# Radiative view from a wafer to a coaxial heater: limits and scaling

A wafer element at radius $r$ faces a flat heater disc of radius $a$ across a gap $h$. Disc and wafer are parallel and coaxial, the heater emits diffusely, and the gas between them is transparent and holds no obstruction. The view factor $F$ is the fraction of diffuse radiation leaving the element that reaches the disc.

The worked case has a wafer of diameter 300 mm, so its radius is $R=$ 150 mm. It sits 30 mm above a heater of diameter 340 mm, so $a=$ 170 mm.

## From the integral to a closed form

Let $\rho$ and $\varphi$ be polar coordinates on the disc. Both surface normals make the same angle with the line of sight, whose length $s$ obeys $s^2=h^2+r^2+\rho^2-2r\rho\cos\varphi$. The cosine of that angle is $h/s$, and therefore

$$F=\frac{h^2}{\pi}\int_0^a\!\!\int_0^{2\pi}\frac{\rho\,d\varphi\,d\rho}{(h^2+r^2+\rho^2-2r\rho\cos\varphi)^2}.$$

For $A>|B|$ the angular integral follows from

$$\int_0^{2\pi}\frac{d\varphi}{(A-B\cos\varphi)^2}=\frac{2\pi A}{(A^2-B^2)^{3/2}}.$$

With $u=\rho^2$, $c=h^2+r^2$ and $D(u)=(c+u)^2-4r^2u$, this leaves

$$F=h^2\int_0^{a^2}\frac{c+u}{D^{3/2}}\,du .$$

Differentiation shows that

$$\frac{d}{du}\frac{u-c}{\sqrt{D}}=\frac{2h^2(u+c)}{D^{3/2}} .$$

The lower limit contributes $-1$ to $(u-c)/\sqrt D$, which gives

$$F(r)=\frac12\left[1-\frac{h^2+r^2-a^2}{\sqrt{(h^2+r^2+a^2)^2-4r^2a^2}}\right],\qquad F(0)=\frac{a^2}{a^2+h^2}.$$

## Dimensional analysis: two groups, then one

Three lengths enter and $F$ is a pure number, so $F$ depends on two ratios:

$$x=\frac ra,\qquad H=\frac ha .$$

The quantity under the root equals $(h^2+r^2-a^2)^2+4a^2h^2$. The two ratios therefore combine into a single variable:

$$F=\frac12\left[1-\frac{\eta}{\sqrt{1+\eta^2}}\right],\qquad \eta=\frac{h^2+r^2-a^2}{2ah}=\frac{H^2+x^2-1}{2H}.$$

Every combination of radius, gap and heater size with the same $\eta$ has the same view factor. Since

$$\frac{dF}{d\eta}=-\frac{1}{2(1+\eta^2)^{3/2}}<0,$$

$F$ falls as $\eta$ rises. At fixed $a$ and $h$ it therefore falls with radius.

The variable also has a geometric meaning. Let $\beta$ be the angle that the heater diameter lying in the plane of the axis and the element subtends at the element. Then $\cot\beta=\eta$ and $F=\sin^2(\beta/2)$.

Two expansions of the one-variable form supply most of the limits below:

- For $\eta\to-\infty$: $F=1-\dfrac{1}{4\eta^2}+\dfrac{3}{16\eta^4}-\dots$
- For $\eta\to+\infty$: $F=\dfrac{1}{4\eta^2}-\dfrac{3}{16\eta^4}+\dots$

The crossover between them is centred on $\eta=0$, where $F=1/2$ and $r^2+h^2=a^2$. At $\eta=\mp1$ the view factor is $\frac12(1\pm1/\sqrt2)$.

## The gap: small and large $h$

**Small gap under the heater's span.** Hold $x<1$ fixed and let $H\to0$. Inserting $\eta$ in the first expansion and collecting powers of $H$ gives

$$F=1-\frac{H^2}{(1-x^2)^2}+\frac{(1+2x^2)H^4}{(1-x^2)^4}+O(H^6).$$

The loss of view grows as the square of the gap. Its coefficient diverges at the heater rim, so this limit requires $H\ll1-x^2$.

**Small gap beyond the rim.** For fixed $x>1$ the second expansion gives $F\simeq H^2/(x^2-1)^2$. Here a larger gap at first improves the view. The variable $\eta$ has its minimum at $h=\sqrt{r^2-a^2}$, where $F$ reaches its maximum over $h$:

$$F_{\max}=\frac12\left[1-\frac{\sqrt{r^2-a^2}}{r}\right].$$

**Large gap.** For fixed $x$ and $H\to\infty$,

$$F=\frac1{H^2}-\frac{1+2x^2}{H^4}+O(H^{-6}).$$

The leading term is independent of radius. Radial variation enters with the first correction.

**Crossover.** On the axis the two leading forms, $1$ and $a^2/h^2$, meet at $h=a$. For an element at $r<a$ the view factor passes $1/2$ at $h=\sqrt{a^2-r^2}$. In the worked case this happens at 170 mm for the wafer centre and at 80 mm for the wafer edge.

## The rim layer

The small-gap expansion fails where $1-x^2$ is comparable with $H$. There the suitable coordinate is the distance from the rim in units of the gap, $\xi=(r-a)/h$. Substituting $x=1+H\xi$ gives

$$\eta=\xi+\frac H2(1+\xi^2),$$

and expansion in $H$ at fixed $\xi$ yields

$$F=\frac12\left[1-\frac{\xi}{\sqrt{1+\xi^2}}\right]-\frac{H}{4\sqrt{1+\xi^2}}+O(H^2).$$

The leading term depends on neither $a$ nor $r$ separately: it is the view of a half-plane with a straight edge. The layer width scales with $h$, and the correction measures the curvature of the rim.

**Where to change formula.** Let $d=1-x$ with $H\ll d\ll1$, so that both descriptions apply.

- The small-gap form cut after its $H^2$ term omits $3H^4/(16d^4)$ at leading order.
- The exact loss contains $\dfrac{H^2}{d^2(2-d)^2}=\dfrac{H^2}{4d^2}\left(1+d+\tfrac34d^2+\dots\right)$. The two-term rim form reproduces the first two terms and omits $3H^2/16$.

The omissions are equal in size at $d=\sqrt H$, that is, at

$$a-r=\sqrt{ah}.$$

The change of formula thus lies at the geometric mean of heater radius and gap. For the worked case this estimate gives $r=$ 98.6 mm.

## The radius: small and large $r$

**Near the axis.** Expanding in $x^2$ at fixed $H$ gives

$$\frac{F(r)}{F(0)}=1-\frac{2h^2r^2}{(a^2+h^2)^2}+O(r^4).$$

At fixed $a$ the relative curvature is greatest at $h=a$, since $H^2/(1+H^2)^2$ has its maximum at $H=1$.

**Far from the axis.** For $r\to\infty$ at fixed $a$ and $h$,

$$F=\frac{a^2h^2}{r^4}\left[1-\frac{2(h^2-a^2)}{r^2}+\dots\right].$$

For $h\ll a$ the crossover from the plateau to this tail passes through the rim layer at $r\approx a$. For $h\gg a$ the plateau $a^2/h^2$ and the tail $a^2h^2/r^4$ meet at $r=h$.

## The heater: small and large $a$

With $r$ and $h$ fixed, a small heater gives

$$F=\frac{a^2h^2}{(h^2+r^2)^2}\left[1+\frac{a^2(2r^2-h^2)}{(h^2+r^2)^2}+\dots\right],$$

and a large heater gives

$$F=1-\frac{h^2}{a^2}+\frac{h^2(h^2-2r^2)}{a^4}+\dots$$

The small-heater view is proportional to heater area. In the large-heater limit the leading loss is the same at all fixed radii, and non-uniformity first appears at order $a^{-4}$. The crossover $F=1/2$ lies at $a=\sqrt{h^2+r^2}$.

## Non-uniformity of the exchange

Take black surfaces, an isothermal heater at $T_h$ and a wafer at uniform temperature $T_w$. The net flux exchanged between heater and wafer element is $\sigma F(r)(T_h^4-T_w^4)$, where $\sigma$ is the Stefan–Boltzmann constant. For $T_h\ne T_w$ its relative drop from centre to edge is independent of both temperatures:

$$U=1-\frac{F(R)}{F(0)}.$$

If the rest of the element's view is filled by black surroundings at $T_s$, the difference in total net flux between centre and edge is $\sigma[F(0)-F(R)](T_h^4-T_s^4)$. It vanishes when the surroundings match the heater temperature.

With $X=R/a<1$, the gap limits are

$$U\simeq H^2\left[\frac1{(1-X^2)^2}-1\right]\ (H\to0),\qquad U\simeq\frac{2R^2}{h^2}\ (H\to\infty).$$

$U$ is positive between these limits and vanishes at both, so it has a maximum at an intermediate gap. For the worked wafer and heater, solving $dU/dh=0$ gives a maximum at $h=$ 104 mm, with $U=$ 39.8 %.

The mean view factor over the wafer follows from $d(r^2)=2ah\,d\eta$:

$$\langle F\rangle=\frac{ah}{R^2}\left[\eta_R-\sqrt{1+\eta_R^2}+\frac ah\right],\qquad \eta_R=\eta(R).$$

For $X<1$ and small $H$ it becomes $1-H^2/(1-X^2)$. The mean loss thus diverges more weakly than the edge loss as $X\to1$.

## Numbers for the worked case

The ratios are $H=$ 0.176 and $X=$ 0.882. The table compares the closed form with the small-gap form through $H^2$ and with the two-term rim form.

| $r$ (mm) | $F$, closed form | Small-gap form | Rim form |
|---:|---:|---:|---:|
| 0 | 0.9698 | 0.9689 | 0.9847 |
| 50 | 0.9642 | 0.9627 | 0.9744 |
| 100 | 0.9350 | 0.9272 | 0.9422 |
| 130 | 0.8682 | 0.8194 | 0.8735 |
| 150 | 0.7373 | 0.3650 | 0.7406 |

At 50 mm the small-gap form is the closer of the two approximations. At 130 mm the rim form is closer, in line with the estimated change of formula.

The small-gap form through $H^2$ and the two-term rim form are compared by their absolute errors against the closed form, from wafer centre to edge, with $a=$ 170 mm and $h=$ 30 mm held fixed. The error of the small-gap form rises towards the edge while that of the rim form falls, and the two curves cross close to the estimate $r=a-\sqrt{ah}=$ 98.6 mm, marked by the vertical line.

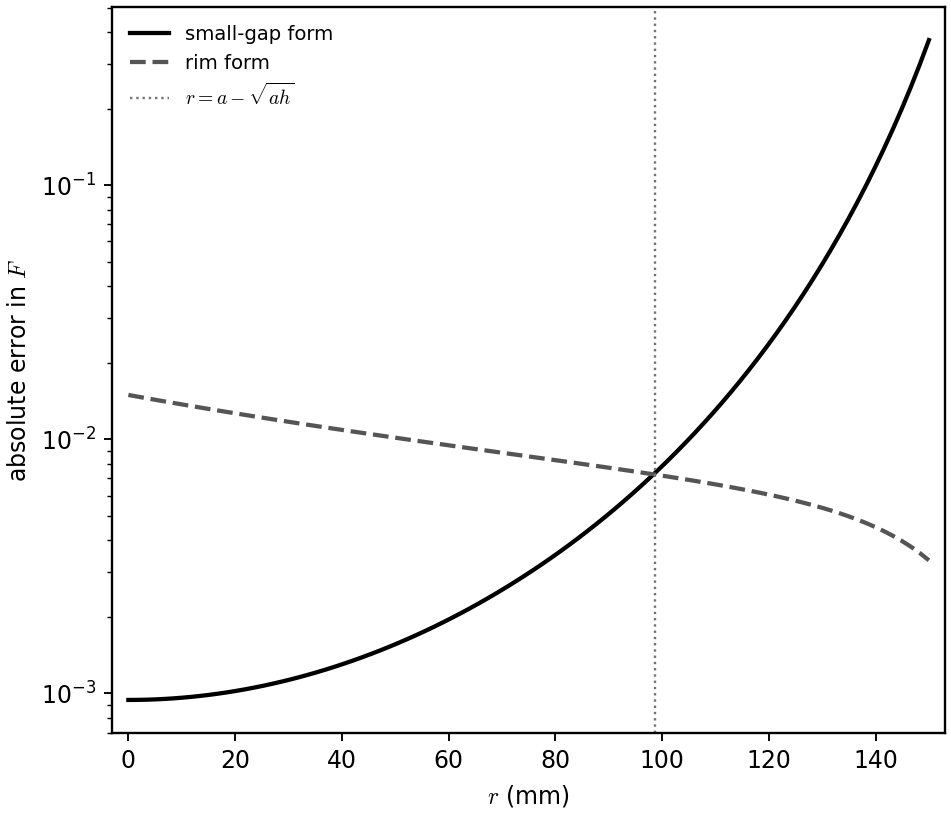

The wafer edge has $\eta_R=$ −0.539. The boundary $\eta=-1$ lies at $r=$ 133 mm, inside the wafer, so the outer part of the wafer belongs to the rim layer. The centre-to-edge drop is $U=$ 24.0 %, and the mean view factor is 0.905.

## Sizing the gap or the heater

Solving the one-variable form for $\eta$ turns a required view factor into a geometry:

$$\eta=\frac{1-2F}{2\sqrt{F(1-F)}} .$$

With $F$ prescribed at the wafer edge and $R<a$, the definition of $\eta$ is a quadratic in either $h$ or $a$. The positive roots are

$$h=a\eta+\sqrt{a^2\eta^2+a^2-R^2},\qquad a=-h\eta+\sqrt{h^2\eta^2+h^2+R^2}.$$

Take an assumed edge target of $F(R)=$ 0.95. Keeping the heater requires a gap of 9.00 mm. Keeping the gap requires a heater diameter of 454 mm.

For a small permitted loss $\delta=1-F(R)$ at fixed $a$ and $R$, $\eta\simeq-1/(2\sqrt\delta)$, and the gap scales as

$$h\simeq\sqrt\delta\,\frac{a^2-R^2}{a}.$$

Halving the gap in this limit reduces the edge loss by a factor of four.